# Electron–phonon cooling of a clean metal: the fifth-power law

Under the premises listed below, electrons at temperature $T_e$ in a metal of volume $V$ give heat to phonons at temperature $T_{ph}$ at the rate

$$P_{ep}=\Sigma V\left(T_e^5-T_{ph}^5\right),$$

where $\Sigma$ depends on neither the temperatures nor the volume. We find the net rate at which the electrons emit phonons into one mode, sum the emitted energy over the modes to obtain the law and its coefficient, and then balance this flow against a heat load to find $T_e$.

## Premises and conventions

The flow $P_{ep}$ is counted as positive when energy passes from the electrons to the phonons. Plane waves are normalised in the volume $V$, and a sum over wave vectors stands for $V\int d^3k/(2\pi)^3$. The two spin directions are counted by an explicit factor of 2.

1. **Electrons.** The conduction electrons form a three-dimensional gas of density $n$ in an isotropic parabolic band, $\varepsilon_k=\hbar^2k^2/2m$. The Fermi wave number is $k_F=(3\pi^2n)^{1/3}$, the Fermi energy is $E_F=\hbar^2k_F^2/2m$ and the Fermi velocity is $v_F=\hbar k_F/m$. The gas is degenerate, $k_BT_e\ll E_F$, and its chemical potential is set equal to $E_F$.

2. **Phonons.** The lattice is an isotropic elastic medium of mass density $\rho$. Its longitudinal modes have the Debye dispersion $\omega_q=v_sq$ up to a cutoff $q_D$, which we specify by a Debye temperature through $\hbar v_sq_D=k_B\Theta_D$. Sound is slow, $v_s\ll v_F$; the bounds derived below use $v_s\le v_F/4$.

3. **Clean bulk metal.** Electrons and phonons are plane waves, and each collision conserves wave vector without a reciprocal-lattice vector. We thus work in the limit $q\ell\gg1$ and $qd\gg1$ for the phonons that carry the heat, where $\ell$ is the elastic mean free path of the electrons and $d$ is the smallest dimension of the metal.

4. **Coupling.** A lattice displacement $\mathbf u(\mathbf r)$ gives an electron the potential energy $U=D\,\nabla\cdot\mathbf u$, with a constant deformation potential $D$. Transition rates are taken to lowest order in $U$, by Fermi's golden rule.

5. **Two temperatures.** The electrons have a Fermi–Dirac distribution at a uniform temperature $T_e$. The phonons inside the metal are held by an external bath in a Bose–Einstein distribution at a uniform temperature $T_{ph}$.

6. **Low temperature.** Both temperatures are far below $\Theta_D$ and far below $\hbar v_sk_F/k_B$.

The two distributions are written

$$f(\varepsilon)=\frac{1}{e^{(\varepsilon-E_F)/k_BT_e}+1},\qquad N(\omega,T)=\frac{1}{e^{\hbar\omega/k_BT}-1}.$$

## The matrix element

A transverse wave has $\nabla\cdot\mathbf u=0$ and by premise 4 does not couple to the electrons. The quantised displacement field of the longitudinal modes is

$$\mathbf u(\mathbf r)=\sum_{\mathbf q}\sqrt{\frac{\hbar}{2\rho V\omega_q}}\;\hat{\mathbf q}\left(b_{\mathbf q}e^{i\mathbf q\cdot\mathbf r}+b^\dagger_{\mathbf q}e^{-i\mathbf q\cdot\mathbf r}\right),$$

where $b^\dagger_{\mathbf q}$ creates a phonon and $\hat{\mathbf q}$ is the unit vector along $\mathbf q$. The square root is the zero-point amplitude of an oscillator of mass $\rho V$ and frequency $\omega_q$.

Taking the divergence multiplies the first term by $iq$ and the second by $-iq$. Between electron plane waves, the factor $e^{i\mathbf q\cdot\mathbf r}$ has the matrix element 1 from $\mathbf k$ to $\mathbf k+\mathbf q$ and zero to any other state, and it leaves the spin $\sigma$ unchanged. With electron operators $c_{\mathbf k\sigma}$ the interaction is therefore

$$H_{ep}=\sum_{\mathbf k,\sigma,\mathbf q}\left(M_q\,c^\dagger_{\mathbf k+\mathbf q,\sigma}c_{\mathbf k\sigma}\,b_{\mathbf q}+M_q^*\,c^\dagger_{\mathbf k\sigma}c_{\mathbf k+\mathbf q,\sigma}\,b^\dagger_{\mathbf q}\right),$$

with $M_q=iDq\sqrt{\hbar/2\rho V\omega_q}$. Inserting $\omega_q=v_sq$ gives

$$|M_q|^2=\frac{\hbar D^2}{2\rho Vv_s}\,q. \tag{1}$$

The squared matrix element is proportional to $q$: the strain supplies $q^2$, and the squared zero-point amplitude supplies $1/q$.

The constant $D$ can be fixed by one further premise, that the electrons follow the ions instantly and keep the metal locally neutral. A small dilatation $\Delta=\nabla\cdot\mathbf u$ then changes the electron density by $\delta n=-n\Delta$. Since $E_F\propto n^{2/3}$, the local Fermi energy, measured from the band bottom, changes by $\delta E_F=-\tfrac23E_F\Delta$. In equilibrium the electrochemical potential is uniform, so the screened potential energy must satisfy $U+\delta E_F=0$. Hence

$$D=\tfrac23E_F. \tag{2}$$

We keep $D$ general and use (2) where it is named.

## Net emission into one mode

Consider a mode $\mathbf q$ with mean occupation $N_q$, and abbreviate $\omega_q$ as $\omega$. It gains a phonon when an electron falls from $\mathbf k+\mathbf q$ to $\mathbf k$, and it loses one in the reverse transition. Each process needs an occupied initial electron state and an empty final one. The phonon operators contribute $N_q+1$ to the squared amplitude for emission and $N_q$ to that for absorption. By premise 5 the occupations of different states are statistically independent, so their averages multiply. The golden rule, summed over both spins, gives

$$\dot N_q=\frac{4\pi}{\hbar}|M_q|^2\sum_{\mathbf k}B(\varepsilon_k)\,\delta\!\left(\varepsilon_{\mathbf k+\mathbf q}-\varepsilon_k-\hbar\omega\right), \tag{3}$$

$$B(\varepsilon)=f(\varepsilon+\hbar\omega)\,[1-f(\varepsilon)]\,(N_q+1)-f(\varepsilon)\,[1-f(\varepsilon+\hbar\omega)]\,N_q .$$

Here the delta function has been used to replace $\varepsilon_{\mathbf k+\mathbf q}$ by $\varepsilon_k+\hbar\omega$ in the occupations.

To simplify $B$, put $a=e^{(\varepsilon-E_F)/k_BT_e}$ and $z=e^{\hbar\omega/k_BT_e}$. Then $f(\varepsilon)=1/(a+1)$ and $f(\varepsilon+\hbar\omega)=1/(az+1)$. With the common denominator $Q=(a+1)(az+1)$,

$$f(\varepsilon+\hbar\omega)[1-f(\varepsilon)]=\frac aQ,\qquad f(\varepsilon)[1-f(\varepsilon+\hbar\omega)]=\frac{az}{Q},$$

$$f(\varepsilon)-f(\varepsilon+\hbar\omega)=\frac{a(z-1)}{Q}.$$

Let $N_e=N(\omega,T_e)=1/(z-1)$ be the Bose function at the *electron* temperature, so that $N_e+1=z/(z-1)$. The first product is then $N_e$ times the difference of the Fermi functions, and the second is $N_e+1$ times that difference. Because $N_e(N_q+1)-(N_e+1)N_q=N_e-N_q$,

$$B(\varepsilon)=\left[f(\varepsilon)-f(\varepsilon+\hbar\omega)\right](N_e-N_q).$$

The last factor does not depend on $\mathbf k$ and can be taken out of the sum. Equation (3) becomes a relaxation equation,

$$\dot N_q=\gamma_q\,(N_e-N_q),\qquad \gamma_q=\frac{4\pi}{\hbar}|M_q|^2S_q, \tag{4}$$

$$S_q=\sum_{\mathbf k}\left[f(\varepsilon_k)-f(\varepsilon_k+\hbar\omega)\right]\delta\!\left(\varepsilon_{\mathbf k+\mathbf q}-\varepsilon_k-\hbar\omega\right).$$

Since $f$ decreases with energy, $\gamma_q$ is positive. The electrons therefore drive each mode towards the occupation it would have at $T_e$, and the net emission vanishes when the two temperatures are equal.

Equation (4) also gives premise 5 a quantitative form. Let the bath restore the mode to $N_{ph}=N(\omega,T_{ph})$ with a relaxation time $\tau_b$. In a steady state $\gamma_q(N_e-N_q)=(N_q-N_{ph})/\tau_b$. Solving for $N_q$ gives the net emission rate

$$\gamma_q(N_e-N_q)=\frac{\gamma_q\,(N_e-N_{ph})}{1+\gamma_q\tau_b}. \tag{5}$$

Holding the phonons at $T_{ph}$ is thus the limit $\gamma_q\tau_b\ll1$, in which we set $N_q=N_{ph}$.

## The electronic phase space

To evaluate $S_q$, take the polar axis along $\mathbf q$ and let $y$ be the cosine of the angle between $\mathbf k$ and $\mathbf q$. The argument of the delta function is

$$\varepsilon_{\mathbf k+\mathbf q}-\varepsilon_k-\hbar\omega=\frac{\hbar^2kq}{m}\,y+\frac{\hbar^2q^2}{2m}-\hbar v_sq .$$

It is linear in $y$, with slope $\hbar^2kq/m$, and it vanishes at $y_0=(mv_s/\hbar-q/2)/k$. The angular integral is the reciprocal of the slope if this zero lies within the range of integration:

$$\int_{-1}^{1}dy\;\delta\!\left(\varepsilon_{\mathbf k+\mathbf q}-\varepsilon_k-\hbar\omega\right)=\frac{m}{\hbar^2kq}\qquad\text{for }|y_0|<1 .$$

For $|y_0|>1$ it is zero. Define the two energies

$$\varepsilon_\pm=\frac{\hbar^2}{2m}\left(\frac q2\pm\frac{mv_s}{\hbar}\right)^2,\qquad \varepsilon_+-\varepsilon_-=\hbar v_sq=\hbar\omega . \tag{6}$$

The condition $|y_0|<1$ is the same as $\varepsilon_k>\varepsilon_-$. So $\varepsilon_-$ is the threshold energy for an electron to absorb the phonon, and $\varepsilon_+$ is the energy of that electron afterwards.

Now write $d^3k=2\pi k^2\,dk\,dy$. The angular integral cancels one power of $k$, and the remainder is $k\,dk=m\,d\varepsilon/\hbar^2$. This leaves

$$S_q=\frac{Vm^2}{4\pi^2\hbar^4q}\int_{\varepsilon_-}^\infty\left[f(\varepsilon)-f(\varepsilon+\hbar\omega)\right]d\varepsilon .$$

Each of the two terms converges separately. Shifting the variable in the second by $\hbar\omega$ turns it into the integral of $f$ from $\varepsilon_+$ to infinity. The difference is the integral of $f$ from $\varepsilon_-$ to $\varepsilon_+$, an interval of width $\hbar\omega$. Therefore

$$S_q=\frac{Vm^2v_s}{4\pi^2\hbar^3}\,\phi_q,\qquad \phi_q=\frac{1}{\hbar\omega}\int_{\varepsilon_-}^{\varepsilon_+}f(\varepsilon)\,d\varepsilon . \tag{7}$$

The factor $\phi_q$ is the mean electron occupation over that interval and lies between 0 and 1. Inserting (1) and (7) into (4), we find that $V$ and $v_s$ cancel from the prefactor:

$$\gamma_q=\frac{D^2m^2}{2\pi\rho\hbar^3}\,q\,\phi_q . \tag{8}$$

When the interval lies deep inside the Fermi sea, $\phi_q$ tends to 1, and the rate is proportional to $q$ and independent of temperature. When it lies far above $E_F$, $\phi_q$ tends to 0. By (6), with $v_s\ll v_F$, the change takes place near $q=2k_F$, the diameter of the Fermi sphere. The electrons thus impose a cutoff of their own, in addition to $q_D$, and premise 6 places the thermal phonons far below both.

## The sum over modes

Each emission takes the energy $\hbar\omega_q$ from the electrons and each absorption returns it, so $P_{ep}=\sum_{\mathbf q}\hbar\omega_q\dot N_q$, with $\dot N_q$ from (4). The summand does not depend on the direction of $\mathbf q$, and the sum becomes $(V/2\pi^2)\int q^2dq$. With (8),

$$P_{ep}=\frac{VD^2m^2v_s}{4\pi^3\rho\hbar^2}\int_0^{q_D}q^4\phi_q\left[N(v_sq,T_e)-N(v_sq,T_{ph})\right]dq . \tag{9}$$

We now make two replacements, $\phi_q\to1$ and $q_D\to\infty$, whose combined error is bounded in the next section. The integral then splits into two terms of the same form, one for each temperature. The substitution $x=\hbar v_sq/k_BT$ gives

$$\int_0^\infty q^4N(v_sq,T)\,dq=\left(\frac{k_BT}{\hbar v_s}\right)^5\int_0^\infty\frac{x^4\,dx}{e^x-1}.$$

Expand $1/(e^x-1)=\sum_{j\ge1}e^{-jx}$. All terms are positive, so the series may be integrated term by term:

$$\int_0^\infty\frac{x^4\,dx}{e^x-1}=\sum_{j=1}^\infty\frac{4!}{j^5}=24\,\zeta(5).$$

Here $\zeta$ is the Riemann zeta function, and $\zeta(5)=$ 1.0369. Collecting the factors gives the fifth-power law,

$$\boxed{P_{ep}=\Sigma V\left(T_e^5-T_{ph}^5\right),\qquad \Sigma=\frac{6\,\zeta(5)\,D^2m^2k_B^5}{\pi^3\rho\,\hbar^7v_s^4}.} \tag{10}$$

The exponent can be read off from the steps. The three-dimensional mode count $q^2dq$ supplies three powers of the thermal wave number $k_BT/\hbar v_s$. The phonon energy supplies a fourth, and $|M_q|^2$ a fifth. The electronic phase space supplies none, because the factor $1/q$ from the angular integral cancels the width $\hbar v_sq$ of the energy interval. The result is a difference of two fifth powers because (4) separates into a term at $T_e$ and a term at $T_{ph}$ with one common, temperature-independent rate.

With the neutrality value (2), $Dm=\hbar^2k_F^2/3$, and the electron mass drops out:

$$\Sigma=\frac{2\,\zeta(5)\,k_F^4k_B^5}{3\pi^3\rho\,\hbar^3v_s^4}. \tag{11}$$

In this form the coefficient is fixed by the electron density, the mass density and the longitudinal sound velocity.

## Which phonons carry the heat

To bound the error of the two replacements, we need the distribution of the flow over wave numbers. Write the difference of Bose functions as the integral of a temperature derivative,

$$N(\omega,T_e)-N(\omega,T_{ph})=\int_{T_{ph}}^{T_e}\frac{dT}{T}\,\frac{x}{4\sinh^2(x/2)},\qquad x=\frac{\hbar\omega}{k_BT}.$$

Insert this into (9), make the two replacements, and change from $q$ to $x$ at each $T$. Equation (10) then takes the form

$$P_{ep}=\int_{T_{ph}}^{T_e}5\Sigma VT^4\,dT\int_0^\infty w(x)\,dx,\qquad w(x)=\frac{x^5}{480\,\zeta(5)\sinh^2(x/2)}. \tag{12}$$

An integration by parts, followed by the series used above, gives for integer $p\ge2$

$$\int_0^\infty\frac{x^p\,dx}{4\sinh^2(x/2)}=p\int_0^\infty\frac{x^{p-1}\,dx}{e^x-1}=p!\,\zeta(p).$$

The case $p=5$ shows that the positive weight $w$ is normalised to 1. The case $p=6$ gives its mean, $\bar x=6\zeta(6)/\zeta(5)=$ 5.89. The contribution to the flow from temperatures near $T$ is therefore carried by phonons of mean wave number

$$\bar q(T)=\bar x\,\frac{k_BT}{\hbar v_s}. \tag{13}$$

**Modes below the cutoffs.** Let $q_c$ be the smaller of $q_D$ and $k_F$. For $q\le q_c$ and $v_s\le v_F/4$, equation (6) gives $\varepsilon_+\le E_F(\tfrac12+\tfrac14)^2=\tfrac{9}{16}E_F$. Since $f$ is decreasing, $\phi_q\ge f(\varepsilon_+)$. Using $1-f(\varepsilon)<e^{(\varepsilon-E_F)/k_BT_e}$, we obtain

$$1-\phi_q<\delta_1=\exp\left(-\frac{7E_F}{16\,k_BT_e}\right).$$

Setting $\phi_q=1$ changes the contribution of each of these modes by less than the fraction $\delta_1$ of its value in (10).

**Modes above $q_c$.** In (9) these contribute something between zero and their full share of (10). Let $T_{\max}$ be the larger of the two temperatures, and put $x_c=\hbar v_sq_c/k_BT_{\max}$. At every temperature in (12), these modes have $x>x_c$. There $4\sinh^2(x/2)=e^x(1-e^{-x})^2\ge e^x(1-e^{-x_c})^2$, so their share is at most

$$\delta_2=\frac{\Gamma(6,x_c)}{120\,\zeta(5)\,(1-e^{-x_c})^2},\qquad \Gamma(6,x_c)=\int_{x_c}^\infty x^5e^{-x}dx .$$

This bound decreases as $x_c$ grows, and at $x_c=$ 30 it is 2.2 × 10⁻⁸.

All modes carry heat in the same direction, so the two bounds add. The flow (9) lies between $1-\delta_1-\delta_2$ times the flow (10) and the flow (10) itself. Degeneracy makes $\delta_1$ exponentially small, and premise 6 does the same for $\delta_2$.

**Long waves.** Because $\sinh(x/2)\ge x/2$, the weight obeys $w(x)\le x^3/[120\,\zeta(5)]$. Let $T_{\min}$ be the smaller of the two temperatures. Integrating this inequality shows that phonons with wavelengths longer than a given length $L$ carry a share of (10) no greater than

$$\delta_3=\frac{x_L^4}{480\,\zeta(5)},\qquad x_L=\frac{2\pi\hbar v_s}{k_BT_{\min}L}. \tag{14}$$

With $L$ equal to the smaller of $\ell$ and $d$, this bounds the part of the computed flow that comes from modes too long for premise 3. Premises 3 and 6 together define a window of temperature: $\bar q$ must be large compared with $1/\ell$ and $1/d$, and small compared with $q_c$.

## Electron temperature under a load

Let a constant parasitic power $P\ge0$ be deposited in the electrons, and take phonon emission to be their sole means of losing heat. Energy conservation reads

$$C_e\frac{dT_e}{dt}=P-\Sigma V\left(T_e^5-T_{ph}^5\right), \tag{15}$$

where $C_e$ is the heat capacity of the electrons. The right-hand side is non-negative at $T_e=T_{ph}$ and decreases monotonically, without bound, as $T_e$ rises. It therefore has a single zero at positive temperature,

$$\boxed{T_e=\left(T_{ph}^5+\frac{P}{\Sigma V}\right)^{1/5}.} \tag{16}$$

Below this temperature the electrons warm and above it they cool, so the steady state is stable.

Two scales organise the result:

$$P_0=\Sigma VT_{ph}^5,\qquad T_*=\left(\frac{P}{\Sigma V}\right)^{1/5}.$$

In terms of the first, $T_e=T_{ph}(1+P/P_0)^{1/5}$. For $P\ll P_0$, expansion to first order gives $T_e-T_{ph}=P/G$, with the electron–phonon thermal conductance

$$G=5\Sigma VT_{ph}^4 .$$

In terms of the second, $T_e^5=T_{ph}^5+T_*^5$. The electron temperature thus exceeds $T_*$ at any nonzero phonon temperature and approaches it for $P\gg P_0$. Halving this floor requires a reduction of the load per unit volume by the factor $2^5=32$.

Logarithmic differentiation of (16) gives the response to each control at any load:

$$\frac{\partial\ln T_e}{\partial\ln T_{ph}}=\left(\frac{T_{ph}}{T_e}\right)^5,\qquad \frac{\partial\ln T_e}{\partial\ln P}=-\frac{\partial\ln T_e}{\partial\ln V}=\frac15\left[1-\left(\frac{T_{ph}}{T_e}\right)^5\right]. \tag{17}$$

The time needed to reach the steady state follows from (15). The density of states per unit volume at the Fermi energy, for both spins, is $g=dn/dE_F=mk_F/\pi^2\hbar^2$. The Sommerfeld heat capacity of the degenerate gas is then $C_e=\tfrac13\pi^2k_B^2gVT_e=mk_Fk_B^2VT_e/3\hbar^2$. Linearising (15) about (16) shows that a small deviation decays exponentially with the time constant

$$\tau_e=\frac{C_e}{5\Sigma VT_e^4}=\frac{mk_Fk_B^2}{15\,\hbar^2\,\Sigma\,T_e^3}. \tag{18}$$

At a given electron temperature this time is independent of the volume.

## Illustration: a copper cooling fin on a chip

A copper fin on a chip measures 2 mm by 0.5 mm and has the thickness $d=$ 10 µm, so that $V=$ 1.00 × 10⁻¹¹ m³. The chip holds the phonons of the fin at $T_{ph}=$ 20 mK, and the electrons receive a parasitic load $P=$ 10 pW.

**The model.** We describe the fin by premises 1–6, with the deformation potential (2) and an atomic mass of 63.55 amu. The assumed parameters are an atom density of 8.5 × 10²⁸ m⁻³, 1 conduction electron per atom, a ratio of the band mass to the free-electron mass of 1, and a mean free path $\ell=$ 10 µm, equal to the thickness. The coefficient $\Sigma$ and the temperatures derived from it rest on these assumptions. They are results of the model and are not measured properties of copper.

For the stiffness we use the compiled room-temperature elastic constants of copper listed by Blaschke, $C_{11}=$ 168.3 GPa, $C_{12}=$ 121.2 GPa and $C_{44}=$ 75.7 GPa, and assume that they hold at the temperature of the fin. For the cutoff we use the compiled Debye temperature $\Theta_D=$ 343 K (Wikipedia).

Premise 2 calls for a single longitudinal modulus, which we define as an average over directions. A cubic crystal strained uniaxially along a unit vector $\mathbf e$ has the stiffness

$$C(\mathbf e)=C_{11}\sum_ie_i^4+(2C_{12}+4C_{44})\sum_{i<j}e_i^2e_j^2 .$$

Each $e_i^4$ averages to $1/5$ over the sphere, so the first sum averages to $3/5$. The identity $(\sum_ie_i^2)^2=1$ then gives $1/5$ for the second. Hence

$$C_L=\frac{3C_{11}+2C_{12}+4C_{44}}{5},\qquad v_s=\sqrt{\frac{C_L}{\rho}} .$$

The parameters of the model follow.

| Quantity | Value |
|---|---|
| Mass density $\rho$ | 8970 kg m⁻³ |
| Longitudinal modulus $C_L$ | 210 GPa |
| Sound velocity $v_s$ | 4.84 km s⁻¹ |
| Fermi wave number $k_F$ | 13.6 nm⁻¹ |
| Fermi energy $E_F$ | 7.05 eV |
| Deformation potential $D$ | 4.70 eV |
| Coefficient $\Sigma$, from (11) | 6.64 × 10⁷ W m⁻³ K⁻⁵ |

**The electron temperature.** At the given phonon temperature the conductance is $G=$ 5.31 × 10⁻¹⁰ W/K and the crossover load is $P_0=$ 2.12 pW. The applied load is 4.71 times $P_0$, so we use the full expression (16). It gives

$T_e=$ **28.3 mK**.

By (18), small departures from this temperature decay with the time constant $\tau_e=$ 9.38 ms.

**The premises at this temperature.** The velocity ratio is $v_s/v_F=$ 0.0031, and the degeneracy ratio is $E_F/k_BT_e=$ 2.9 × 10⁶. The cutoff $q_D$ is smaller than $k_F$, so $x_c=\Theta_D/T_e=$ 1.2 × 10⁴. Both $\delta_1$ and $\delta_2$ are therefore smaller than the value 2.2 × 10⁻⁸ found above for $x_c=$ 30.

At the lower temperature, $T_{ph}$, equation (13) gives $\bar q\ell=\bar qd=$ 32. By (14), phonons with wavelengths longer than $\ell$ or $d$ carry at most 0.37 % of the computed flow. At the higher temperature, $T_e$, equation (8) gives $1/\gamma_q=$ 31 ns at the mean wave number. By (5), the assumption that the chip holds the phonons at $T_{ph}$ requires $\tau_b$ to be short compared with this time.

**Consequences for the fin.** The floor set by the load is $T_*=$ 27.3 mK. Within (16), no cooling of the chip can therefore lower the electron temperature by more than 1.1 mK, and by (17) a small fractional change of $T_{ph}$ produces a fractional change of $T_e$ that is 0.18 times as large. To hold the electrons at 22 mK with the chip at 20 mK, equation (10) requires either that the load be reduced to 1.30 pW or that the area of the fin be enlarged, at the same thickness and load, by a factor of 7.7.

Compared with the line $T_e=T_{ph}$ of an unloaded fin, the electron temperature (16) under a load follows the chip while it is warm and levels off at $T_*$ as it is cooled. The figure shows this for the loads 10 pW and 1.3 pW, with $\Sigma$ and $V$ held at the values of the fin. With the chip at 20 mK, the curve for the larger load is already close to its floor of 27.3 mK, whereas that for the smaller load passes through 22 mK and continues to fall towards a lower floor.

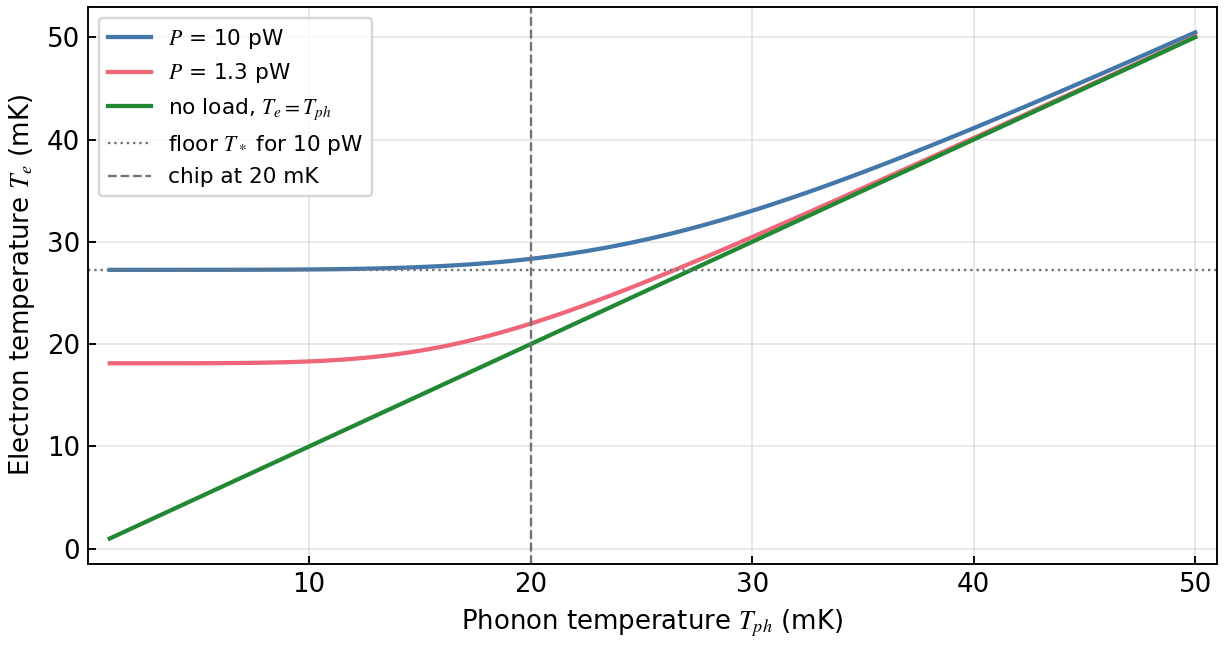

